\section*{Dispersive hole transients in an oxide: comments on the Scher--Montroll result}

\paragraph{Premises, beside the sketch of the capacitor.}
A MOS capacitor has an oxide of thickness $L$ between two planes held at constant potentials. Radiation absorbed in a thin layer next to the positive gate leaves holes of total charge $Q$ per unit area at $x=0$ at time $t=0$. The electrons leave through the gate at once, and the holes drift towards the silicon at $x=L$, where they are collected. The following is assumed.
\begin{enumerate}
\item The field $E$ is uniform and constant; the field of the holes themselves is neglected.
\item A free hole has drift mobility $\mu_0$ and a constant capture rate $1/\tau_c$, both independent of $E$. Diffusion is neglected, and so is the time spent free compared with the time spent in traps.
\item Each capture draws a trap depth $\varepsilon>0$ afresh from the density $e^{-\varepsilon/k_BT_0}/(k_BT_0)$. A trap of depth $\varepsilon$ releases its hole at the rate $\nu e^{-\varepsilon/k_BT}$.
\item The temperature satisfies $T<T_0$, so that $a=T/T_0$ lies between 0 and 1.
\end{enumerate}
Laplace transforms carry a tilde, $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$, and $A\sim B$ means $A/B\to1$ in the stated limit.

\paragraph{Beside ``an exponential tail gives a power law''.}
The dwell-time density $\psi(t)$ is an average of exponential decays over the trap depths. Put $u=e^{-\varepsilon/k_BT}$. Then $e^{-\varepsilon/k_BT_0}=u^a$, and the density of $u$ on $(0,1)$ is $a\,u^{a-1}$. Hence
\begin{equation}
\psi(t)=\int_0^1 a u^{a-1}\,\nu u\,e^{-\nu u t}\,du
\sim a\,\Gamma(1+a)\,\nu\,(\nu t)^{-1-a},\qquad \nu t\to\infty .
\label{eq:psi}
\end{equation}
The last step substitutes $y=\nu ut$ and lets the upper limit $\nu t$ of the $y$ integral go to infinity. The mean dwell time is $\nu^{-1}\int_0^1 a u^{a-2}du$, which diverges for $a<1$. A transit time therefore cannot be built as the number of captures times a mean dwell.

\paragraph{Beside ``for small $s$''.}
The constant in the transform sets the time scale, so it is worth keeping. From \eqref{eq:psi},
\begin{equation}
1-\tilde\psi(s)=\int_0^1 a u^{a-1}\frac{s}{s+\nu u}\,du
=a\left(\frac{s}{\nu}\right)^{a}\int_0^{\nu/s}\frac{x^{a-1}}{1+x}\,dx ,
\label{eq:onepsi}
\end{equation}
with $u=sx/\nu$. As $s\to0$ the integral tends to $\pi/\sin\pi a$, so that
\begin{equation}
1-\tilde\psi(s)\sim(s\tau)^a,\qquad
\tau=\frac1\nu\left(\frac{\pi a}{\sin\pi a}\right)^{1/a}.
\label{eq:tau}
\end{equation}

\paragraph{Beside ``the current is the mean velocity''.}
By the Shockley--Ramo theorem for plane electrodes at constant potentials, a charge $q$ that moves by $dx$ drives the charge $q\,dx/L$ through the external circuit. A collected hole stays at $x=L$ and contributes no more. If $\langle x(t)\rangle$ is the mean position with this rule, the current per unit area is
\begin{equation}
I(t)=\frac{Q}{L}\,\frac{d\langle x(t)\rangle}{dt}.
\label{eq:ramo}
\end{equation}
The collecting electrode enters through the rule that stops $x$ at $L$. Let $T_x$ be the time at which a hole reaches the plane $x$. The motion is forward, so $x(t)$ is the length of the set of planes already reached:
\begin{equation}
\langle x(t)\rangle=\int_0^L \mathrm{Prob}(T_x\le t)\,dx .
\label{eq:mean}
\end{equation}

\paragraph{Beside ``sum over the number of steps''.}
Capture at a constant rate during drift at the velocity $\mu_0E$ makes the captures a Poisson process along $x$, with mean spacing
\begin{equation}
l(E)=\mu_0\tau_cE .
\label{eq:l}
\end{equation}
The number $n$ of captures before the plane $x$ has mean $x/l$, and each capture multiplies the transform of the arrival time by $\tilde\psi$. Therefore
\begin{equation}
\left\langle e^{-sT_x}\right\rangle=\sum_{n=0}^\infty e^{-x/l}\frac{(x/l)^n}{n!}\,\tilde\psi^{\,n}
=e^{-(x/l)(1-\tilde\psi)} .
\label{eq:poisson}
\end{equation}
Insert this in \eqref{eq:ramo} and \eqref{eq:mean}. With $N=L/l$,
\begin{equation}
\tilde I(s)=\frac QL\int_0^L\left\langle e^{-sT_x}\right\rangle dx
=Q\,\frac{1-e^{-N(1-\tilde\psi)}}{N(1-\tilde\psi)} .
\label{eq:I}
\end{equation}
For $s\to\infty$ the right side tends to $Q(1-e^{-N})/N$. This is a prompt pulse at $t=0$, due to the drift before the first capture; its share of $Q$ vanishes as $N\to\infty$.

\paragraph{Beside ``the curves have one shape''.}
Define the transit scale and the reduced time by
\begin{equation}
t_T=\tau\left(\frac{L}{l(E)}\right)^{1/a},\qquad \theta=\frac{t}{t_T}.
\label{eq:tT}
\end{equation}
Set $s=p/t_T$ and let $N\to\infty$ at fixed $p>0$. By \eqref{eq:tau}, $N(1-\tilde\psi)\to N(p\tau/t_T)^a=p^a$, and \eqref{eq:I} gives
\begin{equation}
\frac{\tilde I(p/t_T)}{Q}\to\tilde F(p)=\frac{1-e^{-p^a}}{p^a}.
\label{eq:F}
\end{equation}
Since $\tilde F(0^+)=1$, the continuity theorem for Laplace transforms applies to $I\,dt/Q$: the fraction of charge delivered up to any $\theta$ converges. The function $F(\theta)$ is the density of the limiting fraction, and $I(t)=(Q/t_T)\,F(t/t_T)$ is meant in this sense.

\paragraph{Beside ``expanding for large and small $s$''.}
A term-by-term inversion of $\tilde F$ needs a justification. A real integral for $F$ supplies it for every $a$ between 0 and 1. Let $g(w)$ be the one-sided stable probability density, defined by $\tilde g(p)=e^{-p^a}$. Write $\tilde F(p)=\int_0^1e^{-xp^a}dx$ and note that $e^{-xp^a}$ is the transform of $x^{-1/a}g(\theta x^{-1/a})$. The substitution $w=\theta x^{-1/a}$ then yields
\begin{equation}
F(\theta)=\int_0^1x^{-1/a}g(\theta x^{-1/a})\,dx=a\,\theta^{a-1}J(\theta),\qquad
J(\theta)=\int_\theta^\infty w^{-a}g(w)\,dw .
\label{eq:J}
\end{equation}
The factor $\theta^{a-1}$ is the early power law. The decreasing function $J$ carries the loss of holes at the silicon.

For $a=1/2$, $g(w)=e^{-1/(4w)}/(2\sqrt\pi\,w^{3/2})$, and \eqref{eq:J} integrates to
\begin{equation}
F(\theta)=\frac{1-e^{-1/(4\theta)}}{\sqrt{\pi\theta}} .
\label{eq:half}
\end{equation}

\paragraph{Beside the first straight line.}
As $\theta\to0$, $J(\theta)$ tends to a negative moment of $g$. With $w^{-a}=\Gamma(a)^{-1}\int_0^\infty p^{a-1}e^{-pw}dp$,
\begin{equation}
J(0)=\frac1{\Gamma(a)}\int_0^\infty p^{a-1}e^{-p^a}dp=\frac1{a\,\Gamma(a)},
\qquad
F(\theta)\sim\frac{\theta^{-(1-a)}}{\Gamma(a)} .
\label{eq:early}
\end{equation}

\paragraph{Beside the second straight line.}
Let $\bar G(w)=\int_w^\infty g(w')\,dw'$. Its transform is $(1-e^{-p^a})/p\sim p^{a-1}$ as $p\to0$. Since $\bar G$ is monotone, Karamata's Tauberian theorem with its monotone-density form gives $\bar G(w)\sim w^{-a}/\Gamma(1-a)$ as $w\to\infty$. Integration by parts in \eqref{eq:J} leads to
\begin{equation}
J(\theta)=\theta^{-a}\bar G(\theta)-a\int_\theta^\infty w^{-a-1}\bar G(w)\,dw
\sim\frac{\theta^{-2a}}{\Gamma(1-a)}\left(1-\frac12\right),
\label{eq:Jlate}
\end{equation}
and therefore
\begin{equation}
F(\theta)\sim\frac{a}{2\,\Gamma(1-a)}\,\theta^{-(1+a)},\qquad\theta\to\infty .
\label{eq:late}
\end{equation}
The logarithmic slopes are $-(1-a)$ and $-(1+a)$, and their sum is $-2$. In both laws $N\to\infty$ is taken first, at fixed $\theta$.

\paragraph{Beside ``the kink marks the transit time''.}
The two asymptotes meet where $\theta^{2a}=a\Gamma(a)/[2\Gamma(1-a)]$. The transit time read from a log-log plot is thus
\begin{equation}
t_x=\theta_x t_T,\qquad
\theta_x=\left[\frac{\Gamma(1+a)}{2\,\Gamma(1-a)}\right]^{1/(2a)} .
\label{eq:tx}
\end{equation}
The factor $\theta_x$ contains neither $L$ nor $E$, so $t_x$ inherits the scaling $(L/l)^{1/a}$.

The reduced current $F(\theta)=I\,t_T/Q$ is plotted for $a=1/2$ in the limit $N\to\infty$, from \eqref{eq:half}, with the asymptotes \eqref{eq:early} and \eqref{eq:late}. The full curve stays below both lines and bends gradually from one to the other. At their crossing, $\theta_x=1/4$, it reaches 63 percent of their common height, so $t_x$ marks where the extended lines meet and not a sharp kink in the current.

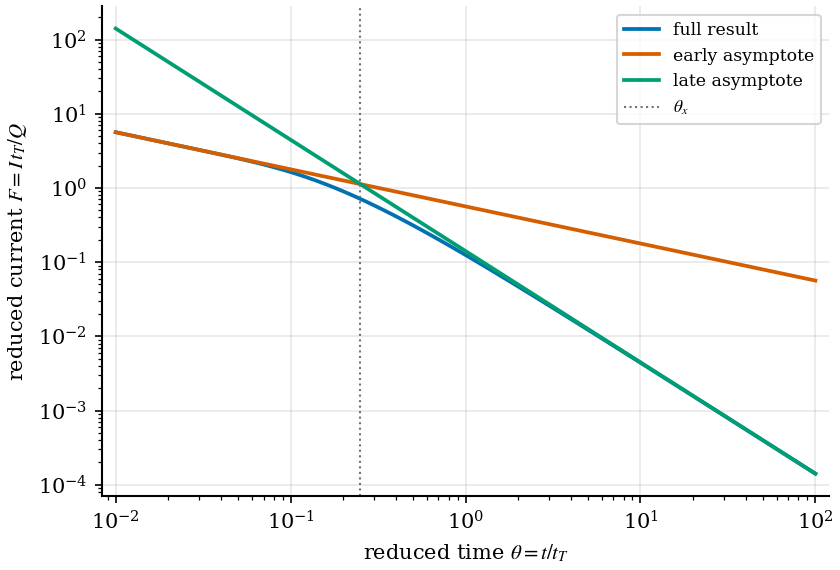

\paragraph{Beside ``the mobility depends on thickness''.}
Define the apparent mobility as $\mu_{\rm app}=L/(Et_x)$. With \eqref{eq:l} and \eqref{eq:tT},
\begin{equation}
\mu_{\rm app}=\frac{L}{E\,\theta_x\tau}\left(\frac{\mu_0\tau_cE}{L}\right)^{1/a}
=\frac{(\mu_0\tau_c)^{1/a}}{\theta_x\tau}\left(\frac EL\right)^{1/a-1}.
\label{eq:mu}
\end{equation}
The power of $E$ uses $l\propto E$; the power of $L$ does not. Because $1/a>1$, $\mu_{\rm app}$ rises with the field and falls with the thickness, although $\mu_0$ is constant.

\paragraph{Beside ``holes start at one electrode''.}
Penetrating radiation can instead create the holes uniformly through the oxide. Keep $Q$ as their total charge and let the electrons be swept out at once. A hole that starts at the distance $yL$ from the silicon crosses the fraction $y$ of the oxide, so the upper limit 1 of the $x$ integral in \eqref{eq:J} becomes $y$. Averaging over $y$ gives
\begin{equation}
F_u(\theta)=a\,\theta^{a-1}\int_0^1J(\theta y^{-1/a})\,dy .
\label{eq:uniform}
\end{equation}
For $\theta\to0$ this reproduces \eqref{eq:early}, since $J$ is bounded. For $\theta\to\infty$, \eqref{eq:Jlate} supplies a factor $y^2$ under the integral, whose average is $1/3$; the bound $J(\theta)\le C\theta^{-2a}$, with a constant $C$, permits the limit under the integral. Both slopes survive, and the late amplitude is one third of that in \eqref{eq:late}.

\paragraph{Numbers for a model oxide.}
Take a thermal SiO$_2$ layer of thickness 100 nm at 300 K with 10 V across it, and a sheet of 10¹⁰ holes per cm$^2$ created at the gate. The assumed model parameters are $T_0=$ 1200 K, $\nu=$ 10¹² s$^{-1}$ and $\mu_0\tau_c=$ 10⁻¹³ cm$^2$/V. The results below belong to this model.

The exponent is $a=$ 0.25, and the slopes are -0.75 and -1.25. The field is 1 MV/cm, the capture spacing is $l=$ 1 nm, and a crossing involves $N=$ 100 captures on average. The prompt pulse carries 1 percent of the charge. At $s=1/t_T$ the integral \eqref{eq:onepsi} gives $N(1-\tilde\psi)=$ 1.000, where the scaling limit has 1.

Equations \eqref{eq:tau} and \eqref{eq:tT} give $\tau=$ 1.52 × 10⁻¹² s and $t_T=$ 1.52 × 10⁻⁴ s. With $\theta_x=$ 0.137 from \eqref{eq:tx}, the asymptotes cross at
\[
t_x=\theta_x t_T ,
\]
which is 2.08 × 10⁻⁵ s. Their common height there is $Q\theta_x^{a-1}/[t_T\Gamma(a)]$, or 1.29 × 10⁻⁵ A/cm$^2$. The apparent mobility is 4.80 × 10⁻⁷ cm$^2$/(V\,s). Doubling the thickness at the same field multiplies $t_x$ by 16 and $\mu_{\rm app}$ by 0.125.